Apparent gap in an Arrhenius plot of intrinsic density

THE RESULT UNDER COMMENT

Let T be the absolute temperature, k the Boltzmann constant, ni the intrinsic carrier density and Eg(T) the band gap. Plot y = ln(ni/T^(3/2)) against x = 1/(2kT). The negative slope of this plot is the apparent gap Eapp:

(1)  −dy/dx = Eapp(T) = Eg − T dEg/dT.

For a Varshni gap with α > 0 and β > 0,

(2)  Eg(T) = E0 − αT²/(T + β),

the apparent gap is

(3)  Eapp(T) = E0 + αβT²/(T + β)².

It rises with T towards E0 + αβ, while Eg falls.

Comment 1. The premises.

The crystal is in thermal equilibrium at constant pressure, so Eg is a function of T alone. Electrons occupy one parabolic conduction band with edge Ec, and holes occupy one effective parabolic valence band with edge Ev, where Eg = Ec − Ev. The density-of-states masses mc and mv do not depend on T. The Fermi level μ lies many kT from both edges, so Boltzmann factors replace the Fermi occupation. Both bands are continued to infinite energy in the integrals.

Comment 2. Where T^(3/2) comes from.

Measure the electron energy from the band edge, w = E − Ec. With both spins counted, the density of states per volume and energy is

g(w) = (1/(2π²)) (2mc/ħ²)^(3/2) √w.

The electron density is the integral of g(w) exp(−(Ec + w − μ)/(kT)) over w from 0 to ∞. Put w = kTu. The factor √w dw supplies (kT)^(3/2), and the remaining integral of √u exp(−u) from 0 to ∞ equals √π/2. Therefore

(4)  n = Nc exp(−(Ec − μ)/(kT)),  Nc = 2 (mc kT/(2πħ²))^(3/2).

The same steps for holes, with energy counted downwards from Ev, give

(5)  p = Nv exp(−(μ − Ev)/(kT)),  Nv = 2 (mv kT/(2πħ²))^(3/2).

Comment 3. Where the 2 in 2kT comes from.

In the product np the Fermi level cancels, which leaves np = Nc Nv exp(−Eg/(kT)). In the intrinsic crystal n = p = ni, so ni is the square root of this product:

(6)  ni = A T^(3/2) exp(−Eg/(2kT)),  A = 2 (k/(2πħ²))^(3/2) (mc mv)^(3/4).

The square root halves the exponent. With x = 1/(2kT) as abscissa the slope is therefore an energy to be compared with the whole gap. Against 1/(kT) the same data would have half the slope.

Comment 4. The logarithm of a quantity with units.

The symbol ln(ni/T^(3/2)) means the logarithm of the numerical value in fixed units. A change of units multiplies that value by a constant and shifts y by a constant. The slope is unchanged.

Comment 5. The derivative, with the step that is easily lost.

Equation (6) gives

(7)  y = ln A − x Eg.

The gap is itself a function of x, because T = 1/(2kx). The product rule gives

dy/dx = −Eg − x dEg/dx.

From T = 1/(2kx) follows dT/dx = −1/(2kx²) = −T/x. The chain rule then gives x dEg/dx = −T dEg/dT, and

dy/dx = −(Eg − T dEg/dT),

which is equation (1). The factor x cancels the 1/x from the chain rule. The correction is thus the product of T and the gap's temperature coefficient, with no remaining factor of k.

Comment 6. A straight plot does not prove a constant gap.

Take a gap that falls linearly, Eg = B − sT, with constants B and s > 0. Then Eapp = B − sT + sT = B at every temperature. The plot is a straight line, and its slope gives B, the linear law's value at T = 0, instead of the gap at the temperature of the readings.

Comment 7. The apparent gap as an intercept.

Draw the tangent to the curve Eg(T) at the temperature T, and let τ be the running temperature on that tangent:

L(τ) = Eg(T) + (τ − T) dEg/dT.

At τ = 0 this is Eg − T dEg/dT, which is Eapp. The Arrhenius slope therefore reads off where the local tangent of the gap meets the energy axis. If the gap falls with temperature, this intercept lies above the gap itself.

Comment 8. The Varshni algebra.

Differentiate equation (2) by the quotient rule:

dEg/dT = −α [2T(T + β) − T²]/(T + β)² = −αT(T + 2β)/(T + β)².

This is negative for T > 0, so the real gap falls. Insert it into equation (1) and bring both terms to one denominator:

Eapp = E0 − αT²(T + β)/(T + β)² + αT²(T + 2β)/(T + β)².

The difference (T + 2β) − (T + β) equals β, and equation (3) follows. The apparent gap exceeds E0, the gap at T = 0, at every T > 0.

Comment 9. Why one gap rises while the other falls.

Differentiate equation (1) with respect to T. The two terms in dEg/dT cancel, and

(8)  dEapp/dT = −T d²Eg/dT².

The sign of the gap's slope thus has no bearing on whether Eapp rises. Its curvature decides. For the Varshni gap d²Eg/dT² = −2αβ²/(T + β)³, so

dEapp/dT = 2αβ²T/(T + β)³ > 0.

In the Arrhenius plot the second derivative is d²y/dx² = −dEapp/dx = 2kT² dEapp/dT, which is also positive. The curve y(x) is convex: it lies below its chord between two readings and above the chord's extension outside them.

Comment 10. What the limit E0 + αβ means.

Division of the Varshni term gives

αT²/(T + β) = αT − αβ + αβ²/(T + β),

and hence

Eg = (E0 + αβ) − αT − αβ²/(T + β).

The last term vanishes as T → ∞. The gap formula then approaches a straight line whose intercept at T = 0 is E0 + αβ, and by Comment 7 this intercept is the limit of Eapp. The limit belongs to the formula, since equation (2) makes Eg negative at sufficiently high T and so leaves the premises of Comment 1. At finite T the fraction of the rise αβ that has been reached is [T/(T + β)]². It is one quarter at T = β.

Comment 11. Two readings instead of a derivative.

Let readings at T1 < T2 have abscissas x1 and x2 and gaps Eg1 and Eg2. The negative slope of the chord is, by equation (7),

E12 = (x2 Eg2 − x1 Eg1)/(x2 − x1).

Multiply numerator and denominator by 2kT1T2:

(9)  E12 = (T2 Eg1 − T1 Eg2)/(T2 − T1).

This is the intercept at T = 0 of the chord through the two points of Eg(T), the finite counterpart of Comment 7. For the Varshni gap, E0 contributes E0, and the remaining terms are

αT1T2 [T2/(T2 + β) − T1/(T1 + β)]/(T2 − T1).

The bracket equals β(T2 − T1)/[(T1 + β)(T2 + β)], so

(10)  E12 = E0 + αβT1T2/[(T1 + β)(T2 + β)].

Comparison with equation (3) shows that the excess E12 − E0 is the geometric mean of the excesses Eapp(T1) − E0 and Eapp(T2) − E0. The chord value lies between the two local values.

Comment 12. A fitted line through many readings.

An unweighted least-squares line through N points has the slope

Σ(xi − x̄)(yi − ȳ)/Σ(xi − x̄)²,

where bars denote means. Expanding the products shows that the numerator equals 1/N times the sum of (xi − xj)(yi − yj) over all pairs i < j. The denominator is the same expression with y replaced by x. Hence the fitted apparent gap is

(11)  Efit = Σ wij Eij,  wij = (xi − xj)²/Σ(xi − xj)²,

with both sums over pairs. For distinct temperatures the weights are positive and add up to one. Each Eij lies between two local values by Comment 11, so Efit lies between the lowest and the highest local Eapp in the fitted range.

Comment 13. The prefactor changes as well.

Extend the chord of Comment 11 to x = 0. Its ordinate there is y1 + x1E12 = ln A + x1(E12 − Eg1). Equation (9) gives E12 − Eg1 = T1(Eg1 − Eg2)/(T2 − T1), and x1T1 = 1/(2k). The apparent prefactor is therefore

(12)  Aapp = A exp[(Eg1 − Eg2)/(2k(T2 − T1))].

For a falling gap Aapp exceeds A. The pair E12 and Aapp reproduces both readings. Combining E12 with the prefactor A of equation (6) gives densities that are too low.

Comment 14. What each premise removes from the slope.

Suppose that ln ni is plotted without division by T^(3/2). Then y gains (3/2) ln T, whose derivative with respect to x is −3kT, and the apparent gap gains 3kT.

Suppose that the masses vary with T. Then y gains the variation of (3/4) ln(mc mv), and the apparent gap gains (3/2)kT² d ln(mc mv)/dT.

Suppose that a second valence band lies a constant energy Δ below the first, with masses m1 and m2. Then mv^(3/2) is replaced by m1^(3/2) + m2^(3/2) exp(−2xΔ). Half the logarithm of this sum enters y, and its derivative is −fΔ, where f is the fraction of holes in the second band. The apparent gap gains fΔ. The premise of one effective valence band sets this term to zero.

Comment 15. Numbers for AlN between 900 K and 1300 K.

The gap of bulk AlN at room temperature is 6.015 eV (compiled value, Feneberg 2010). Room temperature is assumed to be 300 K. The Varshni parameters are assumed to be α = 1.8 meV/K and β = 1500 K. The results below are those of this model. Equation (2), solved for E0 at room temperature, gives E0 = 6.105 eV. Equations (2) and (3) then give:

T = 900 K: Eg = 5.497 eV, Eapp = 6.485 eV
T = 1000 K: Eg = 5.385 eV, Eapp = 6.537 eV
T = 1100 K: Eg = 5.267 eV, Eapp = 6.588 eV
T = 1200 K: Eg = 5.145 eV, Eapp = 6.638 eV
T = 1300 K: Eg = 5.019 eV, Eapp = 6.687 eV

The Boltzmann premise can be checked at the upper end. For assumed equal masses, n = p places μ at midgap, a distance Eg/2 from each edge. The Fermi occupation at an edge is the Boltzmann factor divided by 1 + exp(−Eg/(2kT)), so the relative difference is below exp(−Eg/(2kT)) = 1.9 × 10⁻¹⁰ at 1300 K.

From the lower to the upper end of the range, equation (6) makes ni grow by a factor of 8.02 × 10⁵. Division by the growth of T^(3/2) and use of the two abscissas gives the chord value E12 = 6.575 eV, in agreement with equation (10). The least-squares line through all five model points gives Efit = 6.574 eV. The chord value exceeds the model's real gap by 1.078 eV at 900 K and by 1.557 eV at 1300 K. The formal limit E0 + αβ is 8.805 eV, and at 1300 K the fraction 0.216 of the rise αβ has been reached.

How far does the apparent gap depart from the real gap as the temperature rises, and where does the chord value lie? Eg and Eapp of the AlN model are plotted against T for α = 1.8 meV/K and β = 1500 K, together with the chord of Eg through 900 K and 1300 K, extended to T = 0. The two gaps separate from their common value E0, and the chord meets the energy axis at E12 = 6.575 eV, a value that Eapp takes between the two readings.

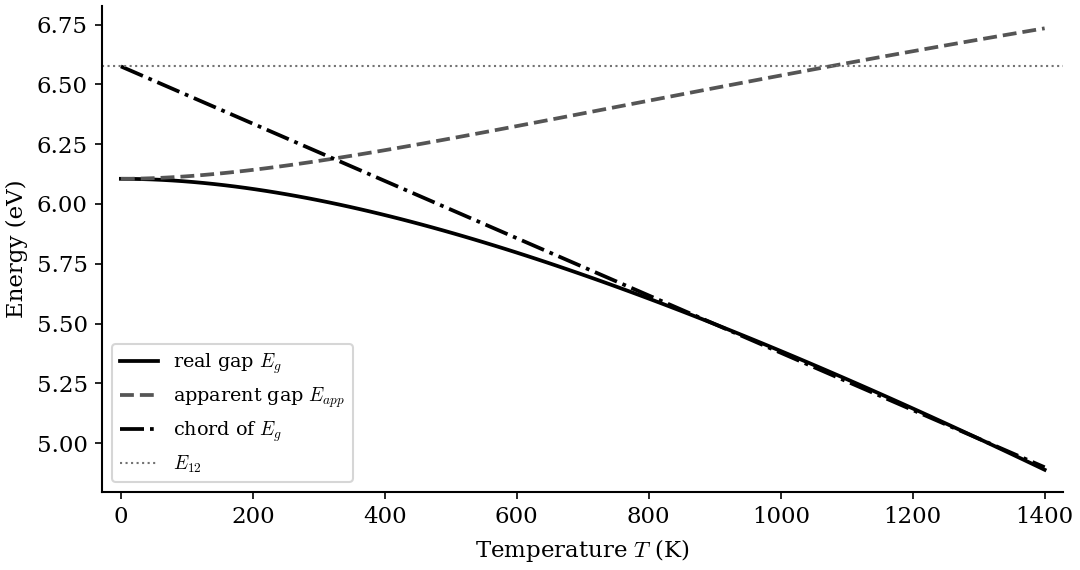

By equation (12) the apparent prefactor is 1040 times A. If the chord is extended down to 300 K, it gives 0.0205 times the density that equation (6) gives there. This factor is below one, as the convexity in Comment 9 requires: the line reproduces ni at its two readings and underestimates it at room temperature.